Self-heating of a small cryogenic device on a substrate with power-law conductivity

A heater that dissipates power P on a cold substrate raises its own temperature from T0 to Ts. When the thermal conductivity depends on temperature, the rise is not proportional to P. For a hemispherical contact and a conductivity κ = a Tⁿ, the heat-flow problem can be solved in closed form. The derivation below uses a change of variable that turns the nonlinear heat equation into Laplace's equation.

1. Premises and conventions

Temperatures are absolute, and T0 > 0. The radial coordinate r is measured from the centre of the contact. The power P ≥ 0 counts as positive when heat flows from the heater into the substrate.

(a) The substrate fills a half-space below a flat surface. The heater occupies a hemisphere of radius r0 set into that surface, so the substrate begins at r = r0.

(b) The heater is isothermal and has no thermal boundary resistance to the substrate. Its temperature Ts is therefore also the substrate temperature at r = r0.

(c) All of P enters the substrate through the hemisphere. The flat surface outside the heater is insulated.

(d) Far from the heater the substrate temperature tends to T0.

(e) Heat transport is diffusive. The heat flux obeys Fourier's law, q = −κ ∇T, with the local conductivity

κ(T) = a Tⁿ, a > 0, n > −1. (1)

The unit of a is W m⁻¹ K⁻⁽ⁿ⁺¹⁾. Fourier's law requires that the mean free path Λ of the heat carriers be small compared with r0, and that the temperature change little over one Λ.

(f) The state is steady, and the substrate contains no heat source.

2. From the nonlinear heat equation to Laplace's equation

By premise (f), the heat flux has no divergence:

∇·(κ(T) ∇T) = 0. (2)

This equation is nonlinear because κ depends on T. Define the conductivity integral

θ(T) = ∫ κ(T′) dT′, taken from T0 to T. (3)

Inserting (1) and integrating the power gives

θ(T) = a (Tⁿ⁺¹ − T0ⁿ⁺¹)/(n + 1). (4)

The division is allowed because n + 1 > 0. Since dθ/dT = κ > 0, each temperature corresponds to one value of θ, and a solution for θ fixes T.

The chain rule gives ∇θ = κ ∇T. Hence q = −∇θ, and (2) becomes

∇²θ = 0. (5)

The boundary conditions carry over as follows:

- On the hemisphere, θ has the constant value θs = θ(Ts).
- On the insulated surface, the normal derivative of θ is zero.
- Far away, θ tends to θ(T0) = 0.

3. Solution for the hemisphere

For a function of r alone, Laplace's equation reads

(1/r²) d/dr (r² dθ/dr) = 0. (6)

Thus r² dθ/dr is constant, and θ = A + B/r. The condition far away gives A = 0. The condition at r0 gives B = θs r0. Therefore

θ(r) = θs r0/r. (7)

The gradient of (7) points along the radius. On the flat surface the radius lies in the surface, so the normal derivative vanishes there and the insulation condition is met.

No second solution exists for the same θs. The difference w of two solutions is zero on the hemisphere, has zero normal derivative on the flat surface and tends to zero far away. Reflecting w evenly across the flat surface gives a harmonic function outside a full sphere, with value zero on the sphere and at infinity. By the maximum principle, w = 0 everywhere.

4. Relating the temperature to the power

The heat crossing a hemisphere of radius r equals its area times the radial flux:

P = 2πr² (−dθ/dr) = 2πr² · θs r0/r² = 2π r0 θs. (8)

The radius r cancels, as energy conservation requires. Solving for θs gives

θs = P/(2π r0). (9)

Evaluating (4) at Ts and equating it to (9) gives

a (Tsⁿ⁺¹ − T0ⁿ⁺¹)/(n + 1) = P/(2π r0).

Multiplication by (n + 1)/a gives the self-heating law:

Tsⁿ⁺¹ = T0ⁿ⁺¹ + (n + 1) P/(2π a r0). (10)

Combining (4), (7) and (9) gives the temperature at any r ≥ r0:

T(r)ⁿ⁺¹ = T0ⁿ⁺¹ + (n + 1) P/(2π a r). (11)

At r = r0 this reduces to (10).

5. Reading the law

Define the dimensionless power

p = P/(2π a r0 T0ⁿ⁺¹). (12)

Division of (10) by T0ⁿ⁺¹, followed by taking the root, gives

Ts = T0 [1 + (n + 1)p]^(1/(n+1)). (13)

Low power. Expansion of (13) about p = 0 gives

Ts/T0 = 1 + p − n p²/2 + terms of order p³. (14)

The linear term is the rise T0 p = P/(2π κ(T0) r0), which is the result for a constant conductivity κ(T0).

High power. When (n + 1)p is much larger than 1, the leading form of (13) is

Ts ≈ [(n + 1)P/(2π a r0)]^(1/(n+1)). (15)

The bath temperature has dropped out of this leading form. For n = 2, the heater temperature then grows as the cube root of the power.

Differential thermal resistance. Differentiating (10) with respect to P gives (n + 1) Tsⁿ dTs/dP = (n + 1)/(2π a r0), and so

dTs/dP = 1/(2π a r0 Tsⁿ) = 1/(2π κ(Ts) r0). (16)

The response to a small added power is thus set by the conductivity at the heater temperature. For n > 0 this resistance falls as the heater warms. The curve Ts(P) then lies below its tangent at P = 0, and the constant-conductivity estimate T0(1 + p) overstates Ts for every P > 0.

Ts/T0 is plotted against the dimensionless power p on logarithmic axes for fixed n = 2, together with the constant-conductivity estimate and the high-power form (15). The full law follows the constant-conductivity estimate at low power, then falls below it and approaches the cube-root form from above.

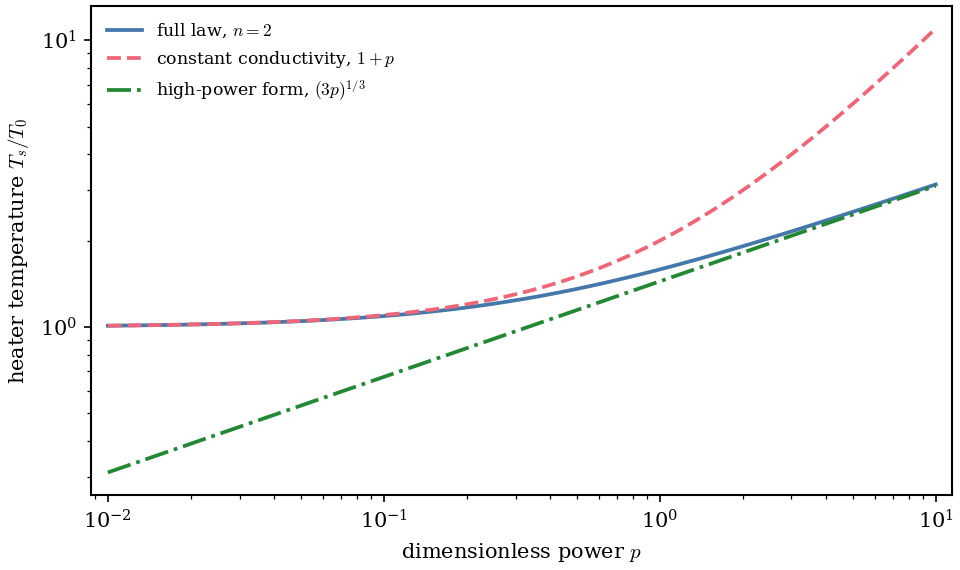

The role of n > −1. Under this condition the integral (3) grows without bound as T increases, so (9) can be satisfied for every P. Two other cases follow from the same integral:

- For n = −1, the integral is a ln(T/T0), and (9) gives Ts = T0 exp(p).
- For n < −1, the integral stays below a T0ⁿ⁺¹/|n + 1|. A steady state then requires p < 1/|n + 1|, and Ts diverges as p approaches this limit.

6. How thick is thick?

Replace the half-space by a laterally unbounded slab of thickness d > r0 whose underside is held at T0. The other premises stay the same, with θ tending to zero far to the side. The effect of the finite thickness can be bounded without solving the slab problem.

Let u = θ/θs, so that u = 1 on the heater. Compare three regions: the hemispherical shell r0 < r < d with u = 0 at r = d, the slab, and the half-space. Each region lies inside the next. The function u of a larger region is nonnegative on the cold boundary of the smaller one. The maximum principle, applied after reflection across the insulated surface, therefore gives

u(shell) ≤ u(slab) ≤ u(half-space) (17)

wherever the functions in each comparison are both defined. All three equal 1 at r = r0. The function that is smallest just outside the heater must fall most steeply there, so the shell draws the most heat for a given θs and the half-space the least.

For the half-space, (8) gives P/θs = 2π r0. For the shell, the solution is

u = (r0/r − r0/d)/(1 − r0/d), (18)

and its heat flow gives P/θs = 2π r0/(1 − r0/d). The slab lies between the two:

(1 − r0/d) P/(2π r0) ≤ θs ≤ P/(2π r0). (19)

In terms of temperature, the half-space law (10) is an upper bound for the slab. Multiplying its power term by (1 − r0/d) gives a lower bound.

7. Checking the diffusive premise

Let Λ denote an upper bound on the mean free path over the temperatures in the substrate. The fractional temperature change over one such length is estimated by Λ|dT/dr|/T. Differentiating (11) gives

δ(r) = Λ|dT/dr|/T = Λ P/(2π a r² Tⁿ⁺¹). (20)

By (11), the product r² Tⁿ⁺¹ equals r² T0ⁿ⁺¹ + r (n + 1)P/(2π a), which increases with r. Hence δ is largest at the heater, where r = r0 and T = Ts. The premise can be checked there through the two ratios Λ/r0 and δ(r0).

8. Numerical illustration: heater on a thick silica-type glass at 500 mK

Consider a model substrate of the fused-silica type. Its assumed exponent is n = 2, and its assumed coefficient is a = 0.02 W m⁻¹ K⁻³. Its mean free path is assumed not to exceed Λ = 20 µm over the temperatures that occur. The results below belong to this model.

The given conditions are:

- bath temperature T0 = 500 mK
- heater radius r0 = 200 µm
- heater power P = 2 µW
- substrate thickness d = 10 mm

Step 1. The conductivity at the bath temperature is κ(T0) = a T0ⁿ = 0.00500 W m⁻¹ K⁻¹.

Step 2. Equation (12) gives the dimensionless power p = 0.637.

Step 3. For the half-space, equation (13) gives the heater temperature Ts = 714 mK, a rise of 214 mK above the bath.

Step 4. The constant-conductivity estimate T0(1 + p) is 818 mK. It exceeds Ts, as section 5 requires for n > 0.

Step 5. By (16), the differential thermal resistance falls from 0.159 K/µW at P = 0 to 0.0781 K/µW at the operating power.

Step 6. The ratio r0/d is 0.0200. By (19), the heater temperature on the slab lies between 711 mK and 714 mK.

Step 7. The diffusive ratios are Λ/r0 = 0.100 and δ(r0) = 0.0219. Both are below one fifth, which is the tolerance adopted for this model.

The heater on the thick model glass therefore runs at between 711 mK and 714 mK when the bath is at 500 mK and the dissipated power is 2 µW.